# Dark-current spectrum of discrete metal atoms

I count electrically active metal atoms in silicon pixels from the histogram of their dark currents. Currents are in electrons per second; multiplication by the elementary charge gives amperes. The premises for the whole chain are:

- Each atom forms one generation centre with two charge states.
- All centres inside the depleted volume $V$ of a pixel have the same emission rates, and centres outside $V$ contribute nothing.
- In $V$ the free-carrier densities are so low that I set capture to zero.
- Every emitted electron is collected, and the temperature is fixed.

## Problem 1. What current does one centre give?

A centre holding an electron emits it to the conduction band at rate $e_n$. A centre without the electron emits a hole to the valence band at rate $e_p$, which refills it. Find the mean electron current $g$.

**Solution.** Let $f$ be the probability that the centre holds the electron. Hole emission raises $f$ and electron emission lowers it:

$$\frac{df}{dt}=e_p(1-f)-e_n f .$$

With $S=e_n+e_p$, the steady state is $f=e_p/S$. The electron current is $e_n f$, so

$$g=\frac{e_n e_p}{e_n+e_p}.$$

The waiting times confirm this. Between two electron emissions the centre must first emit a hole, after a mean time $1/e_p$, and then an electron, after a mean time $1/e_n$. The mean interval is $1/e_n+1/e_p=1/g$.

For a model molybdenum centre I assume $e_n=$ 4000 per second and $e_p=$ 1000 per second. Then $g=$ 800 electrons per second, or 1.28 × 10⁻¹⁶ A. This value, like all later numbers that use these rates, depends on the assumed rates.

## Problem 2. How noisy is that current?

Let $N$ be the number of electrons one centre emits during an exposure $t$, starting from the steady state. Find its variance.

**Solution.** Just after an electron emission the centre is empty, so $f(0)=0$. The rate equation then gives

$$f(\tau)=\frac{e_p}{S}\left(1-e^{-S\tau}\right),$$

and the emission rate at a delay $\tau$ after an emission is

$$h(\tau)=e_n f(\tau)=g\left(1-e^{-S\tau}\right).$$

Ordered pairs of distinct emissions give

$$\langle N(N-1)\rangle=2\int_0^t (t-\tau)\,g\,h(\tau)\,d\tau .$$

The mean is $gt$, and its square can be written as $g^2t^2=2\int_0^t(t-\tau)g^2\,d\tau$. Subtracting this and adding the mean, I get

$$\mathrm{Var}\,N=gt-2g^2\int_0^t(t-\tau)e^{-S\tau}d\tau .$$

The integral equals $t/S-(1-e^{-St})/S^2$, so

$$\mathrm{Var}\,N=Fgt+\frac{2g^2}{S^2}\left(1-e^{-St}\right),\qquad F=1-\frac{2g}{S}=\frac{e_n^2+e_p^2}{(e_n+e_p)^2}.$$

Since $g/S=e_ne_p/S^2\le 1/4$, two bounds follow. The factor $F$ lies between $1/2$ and 1, and the last term of the variance lies between 0 and $1/8$. I can therefore use

$$\mathrm{Var}\,N\le Fgt+\tfrac18 .$$

The long-exposure noise is below that of a Poisson stream with the same mean, because an electron emission has to wait for a hole emission. For the assumed rates $F=$ 0.680.

## Problem 3. How are the pixels distributed over the peaks?

A silicon volume $\Omega$ contains $N_{\rm a}$ atoms, placed independently and uniformly. Their density is $N_T=N_{\rm a}/\Omega$. Find the probability $P_k$ that a pixel's depleted volume $V$ contains $k$ atoms, and the resulting spectrum of mean dark currents.

**Solution.** Each atom lies in $V$ with probability $V/\Omega=m/N_{\rm a}$, where

$$m=N_TV$$

is the mean number per pixel. The count is binomial:

$$P_k=\binom{N_{\rm a}}{k}\left(\frac{m}{N_{\rm a}}\right)^k\left(1-\frac{m}{N_{\rm a}}\right)^{N_{\rm a}-k}.$$

I let $N_{\rm a}$ and $\Omega$ grow at fixed $N_T$. For fixed $k$, the product $\binom{N_{\rm a}}{k}N_{\rm a}^{-k}$ tends to $1/k!$, and the last factor tends to $e^{-m}$. Hence

$$P_k=e^{-m}\frac{m^k}{k!}.$$

In this limit the counts in disjoint volumes are independent, so the pixels are independent samples.

Let every pixel also have the same background current $I_0$. A pixel with $k$ atoms has mean current $I_0+kg$, and the distribution of mean currents over the array is

$$p(I)=\sum_{k=0}^{\infty}e^{-m}\frac{m^k}{k!}\,\delta(I-I_0-kg).$$

The peak spacing measures the centre, and the peak weights measure the number of centres.

The Poisson moments $\langle k\rangle=m$ and $\langle k(k-1)\rangle=m^2$ give an array mean of $I_0+mg$ and a variance of $mg^2$. The mean shift $mg$ by itself cannot separate many weak centres from a few strong ones. The resolved spectrum can.

## Problem 4. How long must I expose to resolve the peaks?

I sort pixels by placing boundaries midway between adjacent peaks. The background electrons follow Poisson statistics, the read noise has standard deviation $\sigma_r$ electrons, and all noise sources are independent. I take the total noise to be Gaussian. Find an exposure for which half the peak spacing is at least $z$ standard deviations for all peaks up to $k=K$.

**Solution.** Variances add. With the bound from Problem 2, a pixel with $k$ centres has

$$\sigma_k^2\le \sigma_r^2+\frac{k}{8}+(I_0+kFg)t .$$

The right side grows with $k$, so peak $K$ sets the condition. I define $s^2=\sigma_r^2+K/8$ and $B=I_0+KFg$. It is sufficient that

$$\frac{g^2t^2}{4}\ge z^2\left(s^2+Bt\right).$$

Equality is a quadratic equation in $t$ with one positive root:

$$t_{\min}=\frac{2z^2}{g^2}\left(B+\sqrt{B^2+\frac{g^2s^2}{z^2}}\right).$$

The ratio of $g^2t^2/4$ to $s^2+Bt$ increases with $t$, so every longer exposure also satisfies the condition.

For the model pixel I assume $I_0=$ 50 electrons per second and $\sigma_r=$ 3 electrons. I require $z=$ 5 for peaks up to $K=3$. The result is $t_{\min}=$ 0.268 s. I set the exposure to 0.5 s, which is longer. Adjacent peaks are then 400 electrons apart, and the standard deviation at $k=3$ is at most 29.2 electrons.

The histogram has four bins: 0, 1, 2, and 3 or more centres. A pixel with $k\ge4$ is $2k-5$ half-spacings above the lower boundary of the last bin. Its noise bound is at most $\sqrt{k/3}$ times that for $k=3$. Since $2k-5>\sqrt{k/3}$ for these $k$, it also meets the requirement. The expected number of misplaced pixels among $M$ is therefore at most $M\,\mathrm{erfc}(z/\sqrt2)$. For $M=$ 1000000 this is 0.57, fewer than one pixel.

## Problem 5. How do the peaks give the trap density, and how do I check it?

Among $M$ pixels, $n_k$ fall in peak $k$. Find $N_T$, its counting error, and a test of the premise that all pixels share the same $m$.

**Solution.** The first two weights are $P_0=e^{-m}$ and $P_1=me^{-m}$. Their ratio is $m=N_TV$, so

$$\boxed{N_T=\frac{P_1}{P_0V}}\qquad\text{estimated by}\qquad \frac{n_1}{n_0V}.$$

**Counting error.** The histogram is multinomial, with covariance $M(P_i\delta_{ij}-P_iP_j)$. To first order in the fluctuations, a combination $L=\sum_i c_i\ln n_i$ has

$$\mathrm{Var}\,L=\sum_i\frac{c_i^2}{MP_i}-\frac{\left(\sum_i c_i\right)^2}{M}.$$

For $\ln(n_1/n_0)$ the coefficients sum to zero. With $V$ known, this gives

$$\left(\frac{\sigma_{N_T}}{N_T}\right)^2=\frac{1}{MP_0}+\frac1{MP_1}=\frac{e^m}{M}\left(1+\frac1m\right).$$

I estimate it by $1/n_0+1/n_1$. Setting the derivative of the logarithm with respect to $m$ to zero gives $m(m+1)=1$. The relative error is therefore smallest at $m=(\sqrt5-1)/2=$ 0.618. With fewer atoms the one-atom peak is short of pixels; with more atoms the zero-atom peak is.

The total error curve falls to a minimum of 0.22 percent and rises on both sides. It shows $\sigma_{N_T}/N_T$ against $m$ for $M=$ 1000000 pixels and a known $V$, together with the contributions of the two peaks, which add in squares. The one-atom contribution is the larger one below $m=1$, and the zero-atom contribution is the larger one above it.

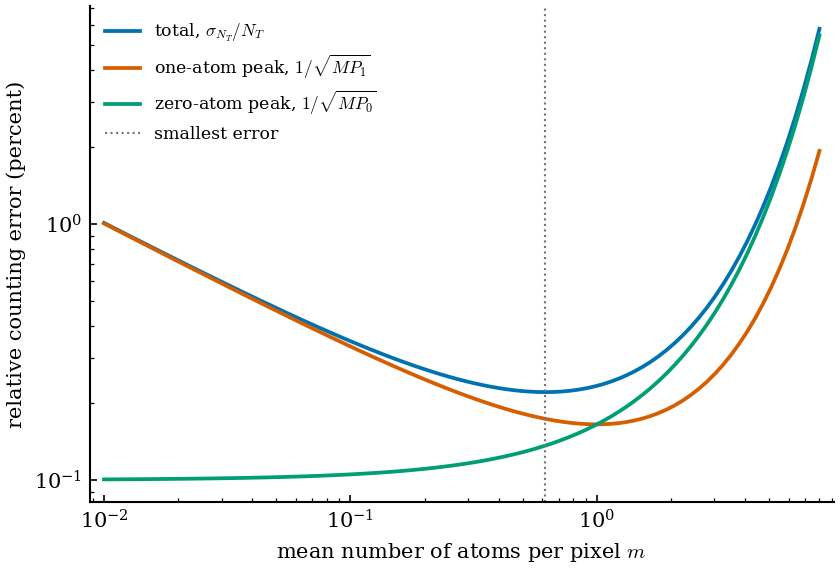

**Test of the premise.** The Poisson weights satisfy

$$R=\frac{2P_0P_2}{P_1^2}=1$$

for every $m$. The estimate $2n_0n_2/n_1^2$ also has logarithmic coefficients that sum to zero, so the variance of its logarithm is estimated by $1/n_0+1/n_2+4/n_1$.

Now let $m$ vary between pixels, for instance because their depleted volumes differ. With angle brackets for the average over pixels,

$$R=\frac{\langle e^{-m}\rangle\langle m^2e^{-m}\rangle}{\langle me^{-m}\rangle^2}\ge1$$

by the Cauchy–Schwarz inequality, with equality when $m$ has no spread. In the same case

$$\frac{P_1}{P_0}=\frac{\langle me^{-m}\rangle}{\langle e^{-m}\rangle}\le\langle m\rangle,$$

because the weight $e^{-m}$ favours pixels with small $m$. A spread thus raises $R$ above 1 and makes the density estimate too low when the mean volume is used for $V$.

## Problem 6. How much molybdenum did the implanter add?

Two lots of image sensors receive the same dopant dose of 10¹³ cm⁻². One passes through the suspect implanter, the other through a reference implanter. All other steps are the same. The depleted volume of each pixel is a block with a square face of side 2000 nm and a depth of 1500 nm.

The attribution is a premise: the centres in the resolved peaks are the model molybdenum centres of Problem 1, one per atom. Molybdenum from the other steps has the same mean density in both lots. These are illustrative readings for 1000000 pixels per lot:

| Atoms in pixel | Peak position (electrons/s) | Suspect lot | Reference lot |
|---|---|---|---|
| 0 | 50 | 941700 | 995010 |
| 1 | 850 | 56560 | 4978 |
| 2 | 1650 | 1705 | 12 |
| 3 or more | 2450 and upward | 35 | 0 |

Find the molybdenum density added by the suspect implanter relative to the reference, and compare the added atoms with the dopant dose.

**Solution.** I first check the suspect lot. Its ratio is $R=$ 1.00, with a relative standard error of 0.026. The difference from 1 is smaller than the error, so these counts show no resolved departure from a common $m$.

The mean numbers of atoms per pixel follow from $n_1/n_0$:

- suspect lot: $m_{\rm s}=$ 0.06006
- reference lot: $m_{\rm r}=$ 0.005003

As a cross-check, the zero-atom peak alone gives $-\ln(n_0/M)=$ 0.06007 for the suspect lot. It agrees with $m_{\rm s}$ within the counting error of $m_{\rm s}$.

To separate the added atoms I use the sum of two independent Poisson numbers with means $\mu$ and $\nu$:

$$\sum_{j=0}^{k}\frac{e^{-\mu}\mu^j}{j!}\,\frac{e^{-\nu}\nu^{k-j}}{(k-j)!}=e^{-(\mu+\nu)}\frac{(\mu+\nu)^k}{k!}.$$

The step is the binomial theorem. Means therefore add, and the suspect implanter's excess is

$$\Delta m=m_{\rm s}-m_{\rm r}.$$

This gives $\Delta m=$ 0.0551 atoms per pixel. The lots are independent, so the squares of their counting errors add, and the error of $\Delta m$ is 2.7 × 10⁻⁴.

The depleted volume is $V=$ 6.00 × 10⁻¹² cm³. The added density is

$$\Delta N_T=\frac{\Delta m}{V},$$

which is 9.18 × 10⁹ cm⁻³, with a counting error of 4.5 × 10⁷ cm⁻³.

For the comparison with the dose I need atoms per area. If $A$ is the face area and $d$ the depth of the block, then $V=Ad$ and

$$\Delta N_T\,d=\frac{\Delta m}{A}.$$

The depth cancels. The depleted layer contains 1.38 × 10⁶ added molybdenum atoms per cm², or 1.38 × 10⁻⁷ per implanted dopant ion. Added atoms above or below the depleted layer are not counted.

The consequence for the pixels follows from the same $\Delta m$. A fraction $1-e^{-\Delta m}$, here 5.36 percent, contains at least one atom of the excess. Each such atom adds 800 electrons per second to its pixel in the model, while the array mean rises by $\Delta m\,g=$ 44.0 electrons per second.